# Stark effect of an opposite-parity doublet

A static electric field that couples two neighbouring molecular levels of opposite parity pushes them apart. The change in each energy, its Stark shift, is quadratic in a weak field and approaches a straight line in a strong one. Both regimes follow from one $2\times2$ matrix, whose entries are fixed by the field, the zero-field splitting, the dipole moment and three quantum numbers.

## 1. Conventions and premises

The laboratory axes are $X$, $Y$, $Z$. The electric field is static and uniform, points along $+Z$ and has strength $\mathcal{E}\ge0$. Energies are written $W$ and are quoted as frequencies $W/h$, where $h=2\pi\hbar$ is Planck's constant. A dipole vector points from negative to positive charge.

The operator $\mathbf{J}$ is the total angular momentum of the molecule without nuclear spin. The eigenvalues of $\mathbf{J}^2$ are $\hbar^2J(J+1)$, and those of $J_Z$ are $\hbar M$ with $M=-J,\dots,J$.

The parity operator $P$ inverts the positions of all particles through the centre of mass, and $P^2=1$. A state has even parity if $P$ leaves it unchanged and odd parity if $P$ reverses its sign.

The derivation rests on five premises.

**Premise 1: a dipole of fixed size.** The dipole operator is $\mu\mathbf{n}$, where $\mu>0$ is a constant and $\mathbf{n}$ is a unit vector along the molecular symmetry axis. The components of $\mathbf{n}$ commute with one another. Since $\mathbf{n}$ rotates as a vector,

$$[J_i,n_j]=i\hbar\sum_m\epsilon_{ijm}\,n_m , \tag{1}$$

where $\epsilon_{ijm}$ is the antisymmetric symbol with $\epsilon_{XYZ}=1$. Inversion reverses a dipole and leaves an angular momentum unchanged:

$$P\,\mathbf{n}\,P=-\mathbf{n},\qquad P\,\mathbf{J}\,P=\mathbf{J}. \tag{2}$$

**Premise 2: angular momentum about the axis.** The level under study has a definite $J$ and is built from states in which $\mathbf{n}\cdot\mathbf{J}$ equals $+\hbar k$ or $-\hbar k$, with $0<k\le J$. The letter $k$ stands for the magnitude of one of three quantum numbers:

- $K$, for the rotation of a symmetric top (a body with two equal moments of inertia) about its axis;
- $l$, for the vibrational angular momentum of a bending linear molecule;
- $\Omega$, for the electronic angular momentum along the axis of a linear molecule.

**Premise 3: a doublet in zero field.** The field-free Hamiltonian $H_0$ commutes with $\mathbf{J}$ and $P$. The level consists of two components of opposite parity, separated by an energy $\Delta>0$, and the zero of energy lies midway between them. Couplings to nuclear spins are omitted, and any further label of the states is unaffected by $H_0$ and by the field.

**Premise 4: dipole coupling.** The field does not deform the molecule, and the Hamiltonian is

$$H=H_0-\mu\mathcal{E}\,n_Z . \tag{3}$$

**Premise 5: an isolated doublet.** Matrix elements that lead out of the doublet are dropped. Section 8 derives the leading correction to this premise for a rigid top with $J=k=1$.

## 2. Two states with opposite dipole directions

Equation (1) gives $[J_Z,n_Z]=0$, so $H$ commutes with $J_Z$. The field therefore does not mix different values of $M$, and each $M$ can be treated separately.

The product $\mathbf{n}\cdot\mathbf{J}$ is a scalar and commutes with every component of $\mathbf{J}$. We can thus choose a state $|a\rangle$ with definite $J$ and $M$ for which

$$\mathbf{n}\cdot\mathbf{J}\,|a\rangle=+\hbar k\,|a\rangle .$$

Its partner is the inverted state $|b\rangle=\eta P|a\rangle$, where the sign $\eta=\pm1$ will be fixed in Section 4. Because $P$ commutes with $\mathbf{J}$, the partner has the same $J$ and $M$. By Eq. (2), $P$ reverses the sign of $\mathbf{n}\cdot\mathbf{J}$, so

$$\mathbf{n}\cdot\mathbf{J}\,|b\rangle=-\hbar k\,|b\rangle .$$

The two states carry the same angular momentum and opposite dipoles. They are orthogonal, since they belong to different eigenvalues of a Hermitian operator.

To find whether the field connects them, we evaluate a commutator with Eq. (1):

$$[\mathbf{n}\cdot\mathbf{J},\,n_Z]=n_X(-i\hbar n_Y)+n_Y(i\hbar n_X)=0 .$$

The matrix element of this commutator between $\langle a|$ and $|b\rangle$ is $2\hbar k\,\langle a|n_Z|b\rangle$. Since $k\ne0$,

$$\langle a|n_Z|b\rangle=0 . \tag{4}$$

## 3. The part of the dipole that lies along the field

The diagonal elements of $n_Z$ follow from the Wigner–Eckart theorem. It states that, among the $2J+1$ states of one angular-momentum multiplet, the matrix of any vector operator is proportional to the matrix of $\mathbf{J}$. For the multiplet of $a$ states, with the label $M$ now shown,

$$\langle a,M'|\mathbf{n}|a,M\rangle=C\,\langle a,M'|\mathbf{J}|a,M\rangle ,$$

where $C$ is independent of $M$ and $M'$.

To find $C$, take the expectation value of $\mathbf{n}\cdot\mathbf{J}$. The operator $\mathbf{J}$ keeps a state inside its multiplet, so a sum over that multiplet can be inserted between the two factors:

$$\hbar k=\sum_{M'}\langle a,M|\mathbf{n}|a,M'\rangle\cdot\langle a,M'|\mathbf{J}|a,M\rangle=C\,\hbar^2J(J+1).$$

Hence $C=k/[\hbar J(J+1)]$. The $Z$ component of $\mathbf{n}$ has the expectation value $C\hbar M$ in the state $|a\rangle$, and Eq. (2) reverses the sign for $|b\rangle$:

$$\langle a|n_Z|a\rangle=g,\qquad \langle b|n_Z|b\rangle=-g,\qquad g=\frac{kM}{J(J+1)} . \tag{5}$$

The factor $g$ is the mean cosine of the angle $\theta$ between the dipole and the field in the state $|a\rangle$.

A direct integration confirms Eq. (5) for a rigid top with $J=k=1$. The probability density of $u=\cos\theta$ for a symmetric top is $\tfrac12(2J+1)\,[d^J_{Mk}(\theta)]^2$, where $d^J_{Mk}$ is Wigner's rotation function. For $J=k=1$ the densities on $-1\le u\le1$ are

$$\rho_{M=\pm1}(u)=\tfrac38(1\pm u)^2,\qquad \rho_{M=0}(u)=\tfrac34(1-u^2). \tag{6}$$

Each integrates to 1. For $M=1$ the mean cosine is

$$\int_{-1}^{1}u\,\tfrac38(1+u)^2\,du=\tfrac38\cdot\tfrac43=\tfrac12 .$$

The other two densities give $-\tfrac12$ and $0$, so all three agree with $g=M/2$.

## 4. The states of definite parity

The definition of $|b\rangle$ and $P^2=1$ give $P|a\rangle=\eta|b\rangle$ and $P|b\rangle=\eta|a\rangle$. The combinations

$$|1\rangle=\frac{|a\rangle+|b\rangle}{\sqrt2},\qquad |2\rangle=\frac{|a\rangle-|b\rangle}{\sqrt2} \tag{7}$$

therefore have parities $\eta$ and $-\eta$. Since $H_0$ commutes with $P$, it has no matrix element between them, and they are the two components of the doublet. Reversing $\eta$ exchanges the two combinations, so we can choose $\eta$ to make $|1\rangle$ the lower one:

$$H_0|1\rangle=-\frac{\Delta}{2}|1\rangle,\qquad H_0|2\rangle=+\frac{\Delta}{2}|2\rangle .$$

These energies are the same for every $M$, because $H_0$ commutes with rotations. Solving Eq. (7) for $|a\rangle$ and $|b\rangle$ gives $\langle a|H_0|b\rangle=-\Delta/2$. The splitting thus measures the coupling between the states $|a\rangle$ and $|b\rangle$.

Equations (4), (5) and (7) give the dipole elements:

$$\langle1|n_Z|1\rangle=\langle2|n_Z|2\rangle=\tfrac12(g-g)=0,$$

$$\langle1|n_Z|2\rangle=\tfrac12(g+g)=g .$$

Neither zero-field state has a mean dipole, so neither has a shift of first order in the field. The field acts by mixing one state with the other.

## 5. The energies

In the basis $|1\rangle,|2\rangle$ the Hamiltonian (3) is

$$H=\begin{pmatrix}-\Delta/2&-\mu g\mathcal{E}\\ -\mu g\mathcal{E}&+\Delta/2\end{pmatrix}. \tag{8}$$

Its eigenvalues $W$ make the determinant of $H-W$ vanish:

$$\left(-\frac{\Delta}{2}-W\right)\left(\frac{\Delta}{2}-W\right)-(\mu g\mathcal{E})^2=W^2-\frac{\Delta^2}{4}-(\mu g\mathcal{E})^2=0 .$$

The two roots are the Stark energies of the doublet under Premises 1 to 5:

$$\boxed{W_\pm=\pm\sqrt{\left(\frac{\Delta}{2}\right)^2+\left(\mu_{\mathrm{eff}}\,\mathcal{E}\right)^2},\qquad \mu_{\mathrm{eff}}=\mu\,\frac{|kM|}{J(J+1)}} \tag{9}$$

The subscripts $+$ and $-$ label the upper and lower branch. They are not parity labels, because the field term in Eq. (8) mixes the parities.

The effective dipole $\mu_{\mathrm{eff}}$ depends on $|M|$, so the states $M$ and $-M$ stay degenerate. Each zero-field component splits into one level for every value of $|M|$. States with $M=0$ have $\mu_{\mathrm{eff}}=0$ and remain at $\pm\Delta/2$ in the isolated doublet. For $M\ne0$ the branches move apart by equal amounts and do not cross.

## 6. Weak fields, strong fields and the crossover

For $M\ne0$, define the crossover field $\mathcal{E}_c$ as the field at which the two terms under the root are equal, and measure the field in that unit:

$$\mathcal{E}_c=\frac{\Delta}{2\mu_{\mathrm{eff}}},\qquad x=\frac{\mathcal{E}}{\mathcal{E}_c},\qquad W_\pm=\pm\frac{\Delta}{2}\sqrt{1+x^2}. \tag{10}$$

Let $S=W_+-\Delta/2$ be the Stark shift of the upper branch. The lower branch shifts by $-S$.

### Weak field

For $x<1$ the binomial series $\sqrt{1+x^2}=1+x^2/2-x^4/8+\dots$ converges. Substituting $x=2\mu_{\mathrm{eff}}\mathcal{E}/\Delta$ gives

$$S=\frac{(\mu_{\mathrm{eff}}\mathcal{E})^2}{\Delta}-\frac{(\mu_{\mathrm{eff}}\mathcal{E})^4}{\Delta^3}+\dots \tag{11}$$

The first term, $S_q=(\mu_{\mathrm{eff}}\mathcal{E})^2/\Delta=\Delta x^2/4$, is the quadratic Stark shift. At a given field and effective dipole, halving the splitting doubles it.

The error of the quadratic law has a closed form. The identity $\sqrt{1+x^2}-1=x^2/(\sqrt{1+x^2}+1)$ gives

$$\frac{S_q}{S}-1=\frac{\sqrt{1+x^2}-1}{2}.$$

The quadratic law thus overestimates the shift by a fraction that grows with the field. For a relative tolerance $t$ with $0<t<1$, we require $\sqrt{1+x^2}\le1+2t$. Squaring gives

$$x\le x_q=2\sqrt{t(1+t)} . \tag{12}$$

### Strong field

For $x>1$ we expand instead in $1/x$, using $\sqrt{1+x^2}=x+1/(2x)-\dots$:

$$W_\pm=\pm\left(\mu_{\mathrm{eff}}\mathcal{E}+\frac{\Delta^2}{8\mu_{\mathrm{eff}}\mathcal{E}}-\dots\right). \tag{13}$$

The first term is the linear Stark effect. It gives the energy measured from the centre of the doublet, so the shift $S$ approaches the line $\mu_{\mathrm{eff}}\mathcal{E}-\Delta/2$.

The linear law underestimates $W_+$ by the fraction

$$1-\frac{\mu_{\mathrm{eff}}\mathcal{E}}{W_+}=1-\frac{x}{\sqrt{1+x^2}},$$

which falls as the field grows. It is at most $t$ when $x^2\ge(1-t)^2(1+x^2)$, that is, when

$$x\ge x_l=\frac{1-t}{\sqrt{t(2-t)}} . \tag{14}$$

At $x=1$ the linear law gives $1/\sqrt2$ of the energy in Eq. (9). The field $\mathcal{E}_c$ therefore marks a gradual crossover: the quadratic law needs $\mathcal{E}\ll\mathcal{E}_c$, and the linear law needs $\mathcal{E}\gg\mathcal{E}_c$.

## 7. Mixing, orientation and the spectral line

Let $s=\pm1$ be the sign of $M$, so that $\mu g=s\mu_{\mathrm{eff}}$. Define a mixing angle $\beta$ by $\tan2\beta=x$, with $0\le\beta<\pi/4$. Then $\cos2\beta=1/\sqrt{1+x^2}$ and $\sin2\beta=x/\sqrt{1+x^2}$, and Eq. (8) becomes

$$H=-W_+\begin{pmatrix}\cos2\beta&s\sin2\beta\\ s\sin2\beta&-\cos2\beta\end{pmatrix}.$$

Multiplying out with the angle-difference formulas shows that the eigenstates for $W_-$ and $W_+$ are

$$|\psi_-\rangle=\cos\beta\,|1\rangle+s\sin\beta\,|2\rangle,\qquad |\psi_+\rangle=-s\sin\beta\,|1\rangle+\cos\beta\,|2\rangle .$$

In zero field these are the parity states. As $x\to\infty$, the angle tends to $\pi/4$ and the eigenstates become $|a\rangle$ and $|b\rangle$, up to order and sign.

The mean dipole along the field follows from the matrix elements of Section 4:

$$\langle\mu_Z\rangle_\pm=\mu\langle\psi_\pm|n_Z|\psi_\pm\rangle=\mp\mu_{\mathrm{eff}}\sin2\beta=\mp\mu_{\mathrm{eff}}\frac{x}{\sqrt{1+x^2}} . \tag{15}$$

Differentiating Eq. (9) gives the same expression for $-dW_\pm/d\mathcal{E}$, as the Hellmann–Feynman theorem requires. The lower branch is oriented along the field and the upper branch against it.

Equation (15) accounts for both regimes. In a weak field the mean dipole grows in proportion to the field, so the shift is quadratic. In a strong field its magnitude saturates at $\mu_{\mathrm{eff}}$, so the energy changes linearly.

A weak oscillating field polarised along $Z$ also couples through $\mu n_Z$ and conserves $M$. It drives a transition between the two branches at the frequency

$$\nu=\frac{W_+-W_-}{h}=\frac{\Delta}{h}\sqrt{1+x^2}. \tag{16}$$

By Fermi's golden rule, the rate for a given drive is proportional to the squared transition dipole:

$$\mu_{\mathrm{tr}}^2=\left|\mu\langle\psi_+|n_Z|\psi_-\rangle\right|^2=\mu_{\mathrm{eff}}^2\cos^22\beta=\frac{\mu_{\mathrm{eff}}^2}{1+x^2}. \tag{17}$$

Equations (15) and (17) give $\langle\mu_Z\rangle_\pm^2+\mu_{\mathrm{tr}}^2=\mu_{\mathrm{eff}}^2$. As the static field orients the molecule, the line moves to higher frequency and its transition dipole shrinks.

Solving Eq. (16) for the field turns a line frequency into a field strength:

$$\mathcal{E}=\frac{\sqrt{(h\nu)^2-\Delta^2}}{2\mu_{\mathrm{eff}}} . \tag{18}$$

## 8. The correction from the next rotational level

Consider a rigid top with $J=k=1$. At fixed $k$, its doublet centres lie at $hBJ(J+1)$ plus a constant, where $B$ is the rotational constant in frequency units. The $J=2$ doublet is then $4hB$ above the $J=1$ doublet.

The operator $n_Z$ conserves $M$ and $\mathbf{n}\cdot\mathbf{J}$, by Section 2. As a component of a vector, it changes $J$ by at most 1. There is no $J=0$ state with $k=1$, so

$$n_Z|a\rangle=g\,|a\rangle+q\,|a'\rangle ,$$

where $|a'\rangle$ is the $J=2$ state with the same $M$ and $k$, and its phase is chosen to make $q$ real. The squared norm of this equation gives $q^2=\langle u^2\rangle-g^2$.

The densities (6) give $\langle u^2\rangle=2/5$ for $|M|=1$ and $\langle u^2\rangle=1/5$ for $M=0$. Hence

$$q^2=\tfrac25-\tfrac14=\tfrac3{20}\quad(|M|=1),\qquad q^2=\tfrac15\quad(M=0).$$

Assume that $\mu\mathcal{E}$ and the splittings of both doublets are much smaller than $4hB$. Second-order perturbation theory, with each energy denominator set to $4hB$, then lowers $|a\rangle$ by the shift

$$\delta W=-\frac{q^2(\mu\mathcal{E})^2}{4hB}. \tag{19}$$

By parity, $|b\rangle$ has the same shift. No cross term arises, because $|a\rangle$ and $|b\rangle$ couple to different $J=2$ states. The correction is thus a multiple of the unit matrix. At this order it moves both branches down together and leaves the frequency (16) unchanged.

## 9. Numerical illustration: a model of ND₃ with J = K = 1

Take a model process-gas molecule of the ND₃ (deuterated ammonia) type in its $J=K=1$ inversion doublet, so that $k=1$. Its parameters are an assumed splitting $\Delta/h$ of 1.59 GHz, an assumed dipole moment $\mu$ of 1.5 debye (D) and an assumed rotational constant $B$ of 150 GHz. All results below belong to this model.

The gas lies between parallel plates a distance $L$ of 1 mm apart. The field is taken as uniform, with $\mathcal{E}=V/L$ for an applied voltage $V$.

The doublet contains six states. Equation (9) leaves the two with $M=0$ unshifted. The four with $M=\pm1$ form two doubly degenerate branches with $\mu_{\mathrm{eff}}=\mu/2$, or 0.75 D. The coupling $\mu_{\mathrm{eff}}\mathcal{E}/h$ is then 0.378 GHz for each kV/cm of field. By Eq. (10), the crossover field is 2.11 kV/cm, reached at 211 V.

Equations (9) to (11) give the following energies for the upper branch with $|M|=1$. The quadratic law $S_q$ is to be compared with $S$, and the linear law $\mu_{\mathrm{eff}}\mathcal{E}$ with $W_+$.

| $V$ (V) | $x$ | $S/h$ (GHz) | $S_q/h$ (GHz) | $W_+/h$ (GHz) | $\mu_{\mathrm{eff}}\mathcal{E}/h$ (GHz) |
|---|---|---|---|---|---|
| 40 | 0.190 | 0.0142 | 0.0143 | 0.809 | 0.151 |
| 200 | 0.950 | 0.301 | 0.359 | 1.10 | 0.755 |
| 600 | 2.85 | 1.61 | 3.23 | 2.40 | 2.27 |
| 2000 | 9.50 | 6.80 | 35.9 | 7.59 | 7.55 |

For a tolerance $t$ of 0.01 relative to Eq. (9), Eq. (12) allows the quadratic law up to 0.423 kV/cm. Equation (14) allows the linear law from 14.8 kV/cm upward. The first row lies in the quadratic range, the last row lies in the linear range, and the two middle rows lie in neither. At 200 V the quadratic law overestimates the shift by 19 %, and the linear law underestimates the energy by 31 %.

How does the doublet pass from one law to the other? The plot shows the energies of Eq. (9) against the field for $\Delta/h$ of 1.59 GHz and $\mu_{\mathrm{eff}}$ of 0.75 D, with the two $|M|=1$ branches moving apart from the unshifted $M=0$ levels. The upper branch first follows the parabola $\Delta/2+S_q$ and later approaches the line $\mu_{\mathrm{eff}}\mathcal{E}$ from above, but near the crossover field of 2.11 kV/cm it lies between them and neither law is accurate.

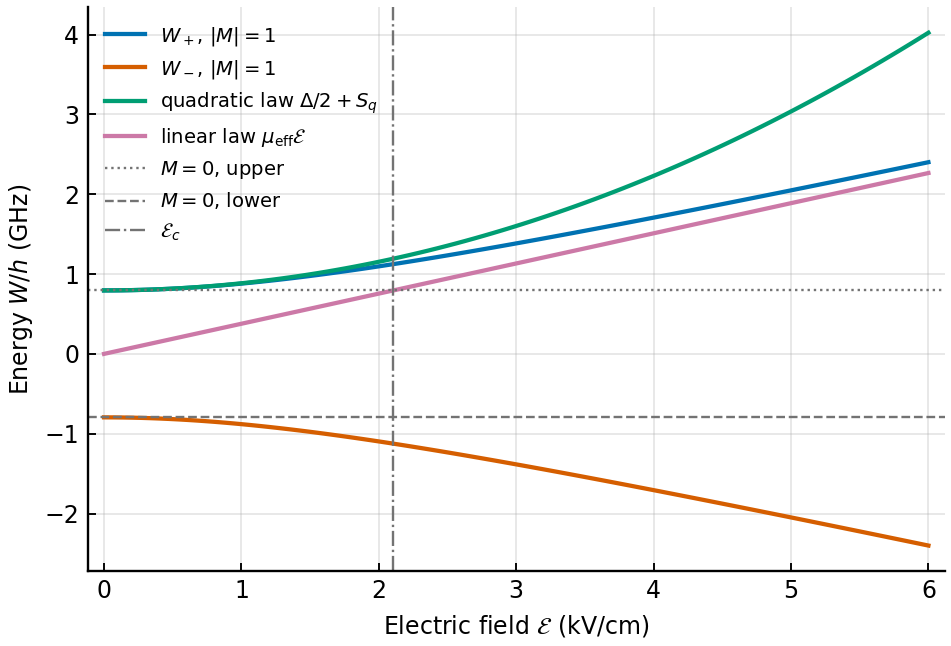

Equations (15) to (17) give the orientation of the lower branch and the properties of the line at the same voltages.

| $V$ (V) | $\mathcal{E}$ (kV/cm) | $\langle\mu_Z\rangle_-$ (D) | $\nu$ (GHz) | $\mu_{\mathrm{tr}}^2/\mu_{\mathrm{eff}}^2$ |
|---|---|---|---|---|
| 40 | 0.400 | 0.140 | 1.62 | 0.965 |
| 200 | 2 | 0.517 | 2.19 | 0.526 |
| 600 | 6 | 0.708 | 4.80 | 0.110 |
| 2000 | 20 | 0.746 | 15.2 | 0.0110 |

In the reverse direction, a made-up reading of 3 GHz for the line corresponds by Eq. (18) to a field of 3.37 kV/cm, or 337 V across the gap.

At the highest voltage, 2000 V, the expansion parameter $\mu\mathcal{E}/(4hB)$ of Section 8 is 0.025. Equation (19) then lowers the $M=0$ states by 76 MHz and both $|M|=1$ branches by 57 MHz. The latter correction is 0.75 % of the energy $W_+$ given by the isolated-doublet formula (9).